## Critical thickness of a uniformly polarised film between imperfect electrodes

A ferroelectric film between two shorted metal plates carries bound charge on its faces. If the compensating charge in the plates sits at a finite depth, a field opposing the polarisation remains in the film. This section derives that field from the screening in the electrodes, adds its energy to the Landau energy of the film, and finds the thickness above which a uniform polarisation exists.

### Premises and conventions

The film fills $0<z<d$. Identical electrodes fill the half-spaces $z<0$ and $z>d$. All fields depend on $z$ alone, and the positive direction of polarisation and field is $+z$.

1. **Film.** The switchable polarisation $P$ is uniform and normal to the film. The remaining dielectric response is linear, with relative background permittivity $\varepsilon_b$, so that
$$D=\varepsilon_0\varepsilon_b E+P .$$
The film contains no free charge.

2. **Landau energy.** The free energy per volume associated with $P$ is
$$f(P)=-\frac a2P^2+\frac b4P^4,\qquad a>0,\quad b>0 .$$
The coefficients belong to a fixed temperature and to fixed in-plane strain and normal stress. The energy of the macroscopic field and of the background response is not part of $f$ and is added separately.

3. **Electrodes.** Each electrode has relative permittivity $\varepsilon_e$ and screens linearly. With electron density $n$ and chemical potential $\mu$, define $g=\partial n/\partial\mu$ at fixed temperature. The screening length $L$ is then given by
$$L^2=\frac{\varepsilon_0\varepsilon_e}{q^2g},$$
where $q>0$ is the elementary charge.

4. **Interfaces and circuit.** There is no sheet of free charge at the interfaces, so $D$ is continuous across them. The electrodes are shorted. Potential steps due to the two contacts are equal and opposite around the circuit and cancel. The energy of the interfaces does not depend on $P$.

### Potential drop in an electrode

Let $\phi_\infty$ be the electrostatic potential deep in an electrode and $\psi=\phi-\phi_\infty$. In equilibrium the electrochemical potential $\mu-q\phi$ is constant, so $\mu$ rises by $q\psi$ where the potential rises by $\psi$. The electron density changes by $\delta n=gq\psi$, and the charge density is
$$\rho=-q\,\delta n=-q^2g\,\psi=-\frac{\varepsilon_0\varepsilon_e}{L^2}\psi .$$
Poisson's equation $\varepsilon_0\varepsilon_e\psi''=-\rho$ becomes
$$\psi''=\frac{\psi}{L^2}.$$

In the left electrode the solution that vanishes for $z\to-\infty$ is $\psi=\psi_0e^{z/L}$. The displacement at the interface is
$$D=-\varepsilon_0\varepsilon_e\psi'(0)=-\frac{\varepsilon_0\varepsilon_e}{L}\psi_0 ,$$
which gives
$$\psi_0=-\frac{LD}{\varepsilon_0\varepsilon_e}.$$
In the right electrode the decaying solution is $\psi=\psi_d e^{-(z-d)/L}$. Its derivative at the interface has the opposite sign, so
$$\psi_d=+\frac{LD}{\varepsilon_0\varepsilon_e}.$$

Gauss's law fixes the charges. The left electrode carries $+D$ per area and the right electrode carries $-D$. For $P>0$ the bound charge on the left face of the film is $-P$, so a positive $D$ means a compensating charge of the correct sign.

### Residual field at short circuit

Because the electrodes are shorted and their contact steps cancel, $\phi_\infty$ is the same on both sides. The potential difference across the film is therefore
$$\phi(d)-\phi(0)=\psi_d-\psi_0=\frac{2LD}{\varepsilon_0\varepsilon_e}.$$
The uniform field in the film gives $\phi(d)-\phi(0)=-Ed$. Hence
$$Ed+\frac{2L}{\varepsilon_0\varepsilon_e}D=0 .$$

It is convenient to combine the two electrodes into one length,
$$\ell=\frac{2L}{\varepsilon_e}.$$
With $D=\varepsilon_0\varepsilon_bE+P$ the short-circuit condition reads
$$E\,(d+\varepsilon_b\ell)=-\frac{\ell P}{\varepsilon_0},$$
so that
$$E=-\frac{\ell}{\varepsilon_0(d+\varepsilon_b\ell)}\,P,\qquad D=\frac{d}{d+\varepsilon_b\ell}\,P .$$
The second expression follows by inserting the first into the definition of $D$. The field opposes $P$ and vanishes for $\ell\to0$ at fixed $d$ and $P$.

### Energy of the shorted capacitor

The field alone would suffice to find the stationary states. The energy also decides which of them are stable.

In an electrode there are two contributions. The electric field stores $\varepsilon_0\varepsilon_e(\psi')^2/2$ per volume. The change of electron density costs, to second order,
$$\frac{(\delta n)^2}{2g}=\frac{\rho^2}{2q^2g}=\frac{\varepsilon_0\varepsilon_e}{2L^2}\psi^2 .$$
The term linear in $\delta n$ cancels between the electrodes, because their reference chemical potentials are equal and their excess charges are opposite. For the left electrode $(\psi')^2=\psi^2/L^2$, so both contributions are equal, and their sum per area is
$$\frac{\varepsilon_0\varepsilon_e\psi_0^2}{L^2}\int_{-\infty}^{0}e^{2z/L}\,dz
=\frac{\varepsilon_0\varepsilon_e\psi_0^2}{2L}
=\frac{LD^2}{2\varepsilon_0\varepsilon_e}.$$
The right electrode contributes the same amount. Together they contribute
$$\frac{LD^2}{\varepsilon_0\varepsilon_e}=\frac{\ell D^2}{2\varepsilon_0}.$$

In the film, the field and the background response store $\varepsilon_0\varepsilon_bE^2/2$ per volume, with $E=(D-P)/(\varepsilon_0\varepsilon_b)$. The total free energy per area is
$$G(P,D)=d\,f(P)+\frac{d\,(D-P)^2}{2\varepsilon_0\varepsilon_b}+\frac{\ell D^2}{2\varepsilon_0}.$$
No external source does work on the shorted capacitor. At fixed temperature its equilibrium states therefore minimise $G$ with respect to both $P$ and the transferred charge $D$.

For fixed $P$ the function is quadratic in $D$ with positive curvature. Its minimum obeys
$$\frac{d\,(D-P)}{\varepsilon_0\varepsilon_b}+\frac{\ell D}{\varepsilon_0}=0 .$$
The first term is $Ed$, so this is the short-circuit condition found above. The minimising displacement is $D=Pd/(d+\varepsilon_b\ell)$, and then $D-P=-P\varepsilon_b\ell/(d+\varepsilon_b\ell)$. The two electrostatic terms add to
$$\frac{P^2}{2\varepsilon_0}\,
\frac{d\,\varepsilon_b\ell^2+\ell d^2}{(d+\varepsilon_b\ell)^2}
=\frac{P^2}{2\varepsilon_0}\,\frac{\ell d}{d+\varepsilon_b\ell}.$$
Division by $d$ gives the free energy per film volume as a function of $P$ alone:
$$w(P)=-\frac{a_d}{2}P^2+\frac b4P^4,\qquad
a_d=a-\frac{\ell}{\varepsilon_0(d+\varepsilon_b\ell)} .$$
Incomplete screening thus lowers the coefficient $a$ and leaves $b$ unchanged.

### Existence and stability of the polar state

The stationary states satisfy
$$w'(P)=P\,(bP^2-a_d)=0 .$$
There are two cases.

- **$a_d\le0$.** Since $b>0$, the bracket has no real nonzero root. The sole stationary state is $P=0$. It is the minimum, because both terms of $w$ are then nonnegative and the quartic term is positive for $P\ne0$.
- **$a_d>0$.** Two further states appear at $P=\pm P_s$, with $P_s=\sqrt{a_d/b}$. Their curvature is $w''(\pm P_s)=-a_d+3bP_s^2=2a_d>0$, so they are minima. At $P=0$ the curvature is $-a_d<0$, so the unpolarised state is unstable.

A uniform polar state therefore exists if and only if $a_d>0$. Since $d+\varepsilon_b\ell$ is positive, multiplication by it preserves the inequality:
$$\varepsilon_0a\,(d+\varepsilon_b\ell)>\ell .$$
Solving for $d$ gives $d>d_c$, with

$$\boxed{\,d_c=\frac{2L}{\varepsilon_e}\left(\frac{1}{\varepsilon_0a}-\varepsilon_b\right)}$$

If $\varepsilon_0a\varepsilon_b\ge1$, the bracket is not positive. The condition $d>d_c$ then holds for every $d>0$, and the model has no positive critical thickness.

The stability established here refers to uniform changes of $P$. States with several domains lie outside the premise of uniform polarisation and are not compared in energy.

### Why the background permittivity reduces the critical thickness

Assign to the film's background the capacitance per area $C_b=\varepsilon_0\varepsilon_b/d$, and to the two electrodes in series the capacitance per area $C_e=\varepsilon_0/\ell$. The coefficient of the opposing field becomes
$$\frac{\ell}{\varepsilon_0(d+\varepsilon_b\ell)}=\frac{1}{d\,(C_e+C_b)} .$$
The capacitances add as for a parallel connection. Seen from the bound charge, both the electrodes and the background of the film provide compensation. A larger $\varepsilon_b$ lowers the field produced by a given $P$, and so lowers $d_c$ at fixed $a$, $L$ and $\varepsilon_e$. Setting $\varepsilon_b=0$ in the formula would raise the threshold by $\varepsilon_b\ell$.

The same inequality can be read at fixed thickness. The film is polar when $a$ exceeds
$$a_{\min}(d)=\frac{\ell}{\varepsilon_0(d+\varepsilon_b\ell)} .$$
This form is useful when temperature or strain changes $a$ while the thickness stays fixed.

### Polarisation above the threshold

Let $P_0=\sqrt{a/b}$ be the polarisation at $E=0$. The definition of $d_c$ implies $\ell/(\varepsilon_0a)=d_c+\varepsilon_b\ell$. For $d_c>0$ and $d>d_c$ it follows that
$$P_s^2=\frac{a}{b}\left(1-\frac{d_c+\varepsilon_b\ell}{d+\varepsilon_b\ell}\right)
=P_0^2\,\frac{d-d_c}{d+\varepsilon_b\ell}.$$
For $d\to\infty$ this tends to $P_0^2$. Near the threshold, the denominator may be replaced to leading order by $d_c+\varepsilon_b\ell=\ell/(\varepsilon_0a)$, giving
$$P_s\simeq P_0\sqrt{\frac{\varepsilon_0a}{\ell}\,(d-d_c)} .$$
The polarisation thus starts continuously from zero, with a square-root dependence on the excess thickness.

The depth of either minimum relative to the unpolarised state is
$$w(0)-w(P_s)=\frac{a_d^2}{4b}.$$
For an area $S$ the free-energy barrier along the path of uniform $P$, with $D$ relaxed at each step, is therefore
$$B=S\,d\,\frac{a_d^2}{4b}.$$
The path from $P_s$ to $-P_s$ has its maximum at $P=0$, since $w$ has no other stationary point between the minima.

### Numerical illustration: BaTiO$_3$ between La$_{0.7}$Sr$_{0.3}$MnO$_3$ electrodes

Consider a model of this stack at 400 K. The background permittivity is identified with the compiled mean high-frequency dielectric constant of tetragonal BaTiO$_3$ (Jiangang He 2017, temperature not stated). Its use for the normal direction and at the chosen temperature is an assumption. The Landau coefficients represent a strained film at that temperature; they and the electrode parameters are assumed values.

| Quantity | Value | Status |
|---|---|---|
| $a$ | 6 × 10⁸ V m C$^{-1}$ | assumed |
| $b$ | 6 × 10⁹ V m$^5$ C$^{-3}$ | assumed |
| $L$ | 0.3 nm | assumed |
| $\varepsilon_e$ | 20 | assumed |
| $\varepsilon_b$ | 5.75 | compiled value |

The combined electrode length is $\ell=2L/\varepsilon_e=$ 0.0300 nm, and $1/(\varepsilon_0a)=$ 188. The critical thickness is
$$d_c=\ell\left(\frac1{\varepsilon_0a}-\varepsilon_b\right),$$
which evaluates to **5.47 nm**. Expressed in units of the compiled lattice constant $c=$ 4.034 Å of tetragonal BaTiO$_3$ at 300 K (Wikipedia), this length is 13.6.

A film of 4 nm lies below the threshold and has no uniform polar state in this model. A film of 10 nm lies above it. Its threshold coefficient $a_{\min}$ is 3.33 × 10⁸ V m C$^{-1}$, which is smaller than the assumed $a$. The resulting state has these properties:

- The polarisation is $P_s=$ 0.211 C m$^{-2}$, compared with $P_0=$ 0.316 C m$^{-2}$ at zero field.
- For positive $P_s$ the field in the film is $E=$ −7.03 × 10⁷ V m$^{-1}$, where the negative sign shows that it opposes the polarisation.
- The magnitude of the potential drop is 0.351 V in each electrode. The two drops together balance the magnitude 0.703 V across the film.
- For an area of 100 nm$^2$, the barrier for uniform reversal is $B=$ 538 $k_BT$.

These numbers are results of the model with the assumed parameters. Within it, the thinner film loses its uniform polarisation because the opposing field cancels the Landau instability, while the thicker film retains two stable polarisation directions.

The plot below shows the equilibrium polarisation, taken as positive above the threshold, against film thickness, with $a$, $b$, $L$, $\varepsilon_e$ and $\varepsilon_b$ held at the values in the table. It is zero up to $d_c=$ 5.47 nm, then rises steeply and flattens below $P_0$. The leading-order square root matches this rise only close to the threshold; farther out it overestimates the polarisation and even crosses $P_0$.

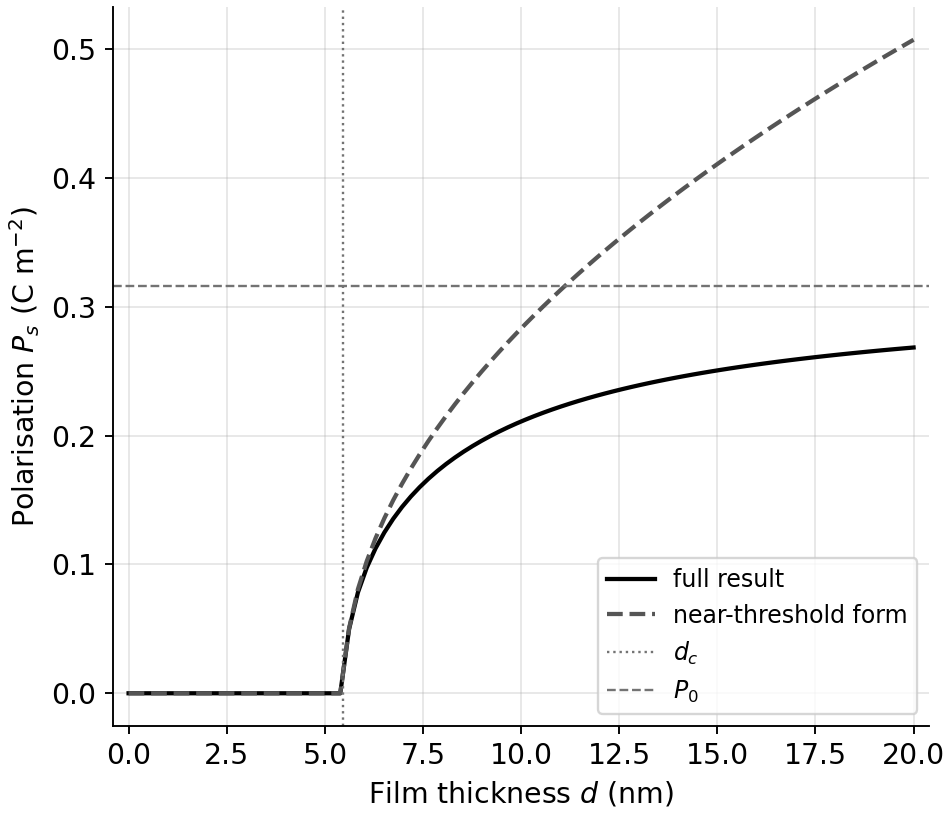

